# The Morita–Hiroike lemmas in a box that holds two rods

## Model and conventions

Hard rods of unit length have centres in $[0,2]$. Black circles carry the activity $z(x)$ and are integrated; white circles are labelled, fixed and carry weight 1. A bond, at most one per pair, is the symmetric Mayer function: $f(x,y)=-1$ for $|x-y|<1$, otherwise zero. We set $z(x)=z$ after any differentiation.

A diagram's value is its integral divided by $S$, the number of permutations of black circles that preserve its bonds. Expanding $\prod(1+f)$ in the grand partition function $\Xi$ produces each $N$-circle diagram $N!/S$ times, so $\Xi$ is 1 plus all diagrams without white circles.

**Predict:** where does $\Xi$ terminate?

Three rods have no accessible volume, and two have ordered volume $1/2$:

$$\Xi=1+2z+\tfrac12z^2.$$

## Exponentiation

A diagram is *star-irreducible* if it is connected, its black circles form one connected piece and no bond joins two white circles. Products glue equally labelled white circles together.

**Predict:** what is $S$ for a product of $m_i$ copies of each distinct star-irreducible diagram $\Gamma_i$?

Identical copies can be exchanged, so $S=\prod_i m_i!\,S_i^{m_i}$. The integral factorises, giving the value $\prod_i\Gamma_i^{m_i}/m_i!$. Summing over all $m_i$ proves, for a set $G$ of such diagrams and as a formal series,

$$\exp\sum_{\Gamma\in G}\Gamma=1+\text{all distinct products of one or more members of }G.$$

Hence $\ln\Xi$ sums the connected diagrams. A rod at $u$ overlaps centres within a length $n(u)=1+\min(u,2-u)$. For the triangle, let $u$ be the leftmost centre.

| Diagram | Integral, $u\in[0,2]$ | $S$ | Value |
|---|---|---|---|
| point | $z\int du$ | 1 | $2z$ |
| bond | $-z^2\int n\,du$ | 2 | $-\frac32z^2$ |
| three-circle chain | $z^3\int n^2du$ | 2 | $\frac73z^3$ |
| triangle | $-3z^3\int\min(1,2-u)^2du$ | 6 | $-\frac23z^3$ |

**Predict:** what are the exponential's $z^2$ and $z^3$ coefficients?

Two points and the bond give $2-\frac32=\frac12$. Three points, point times bond, chain and triangle give $\frac43-3+\frac73-\frac23=0$. Both match $\Xi$.

## Whitening a circle

Differentiating an integral gives one term per black circle. Whitening one of $k$ symmetry-equivalent circles reduces $S$ to $S/k$, absorbing the multiplicity $k$. Thus

$$\frac{\delta\Gamma}{\delta z(x)}=\text{all distinct diagrams with one black circle whitened and labelled }x.$$

**Predict:** how many diagrams do chain and triangle yield?

Three. For $0\le x\le1$, their $z^2$ coefficients are:

- chain, white centre ($S=2$): $\frac12(1+x)^2$;
- chain, white end ($S=1$): $\int_0^{1+x}n\,du=\frac32+2x-\frac12x^2$;
- triangle ($S=2$): $-\frac12[(1+x)^2-x^2]$.

They total $\frac32+2x$. Point and bond yield $1$ and $-(1+x)z$. Directly, a rod at $x$ leaves length $1-x$ for another, so

$$\frac{\delta\ln\Xi}{\delta z(x)}=\frac{1+(1-x)z}{\Xi}=1-(1+x)z+\left(\tfrac32+2x\right)z^2+\dots,$$

in agreement.

## Removing a bond

Define the derivative as the symmetric kernel in $\delta\Gamma=\iint\frac{\delta\Gamma}{\delta f(x,y)}\,\delta f(x,y)\,dx\,dy$.

**Predict:** which prefactor appears?

Each bond's contribution is shared between two labellings of its ends. For $\Gamma$ without white circles, the same symmetry counting gives

$$\frac{\delta\Gamma}{\delta f(x,y)}=\tfrac12z(x)z(y)\times\text{all distinct diagrams with one bond removed and its ends whitened as }x,y.$$

For $0\le x\le y\le1$, the bond leaves $1$, the chain $-(1+x)z-(1+y)z$, and the triangle $(1+x)z$. Directly, deleting the factor $1+f(x,y)$ lets these two rods overlap, leaving length $1-y$ for a third and no room for a fourth:

$$\frac{\delta\ln\Xi}{\delta f(x,y)}=\frac{z^2}{2}\,\frac{1+(1-y)z}{\Xi}=\frac{z^2}{2}\left[1-(1+y)z+\dots\right],$$

again matching the diagrams.

## Numbers

The series converge for $|z|<2-\sqrt2$, the distance to the nearest zero of $\Xi$. Take $z$ = 0.1, $x$ = 0.25 and $y$ = 0.5:

| Quantity | Closed form | Diagrams through three circles |
|---|---|---|
| $\ln\Xi$ | 0.1865 | 0.1867 |
| $\delta\ln\Xi/\delta z(x)$ | 0.8921 | 0.8950 |
| $\delta\ln\Xi/\delta f(x,y)$ | 0.004357 | 0.004250 |

Each difference is the sum of the diagrams with four or more circles.

The sums of connected diagrams through one, two and three circles lie alternately above and below the closed form $\ln\Xi$, plotted against the activity $z$. At small $z$, such as the table's $z$ = 0.1, each added order brings the sum closer. Beyond the radius of convergence $2-\sqrt2$ the series diverges, and at $z=1$ the sum through three circles is already further off than the point alone.

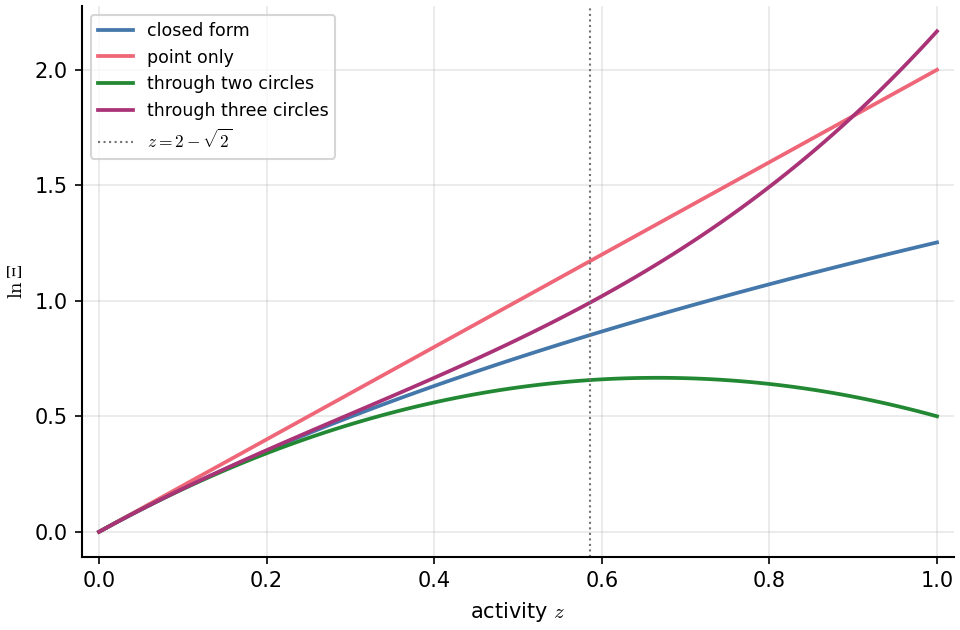

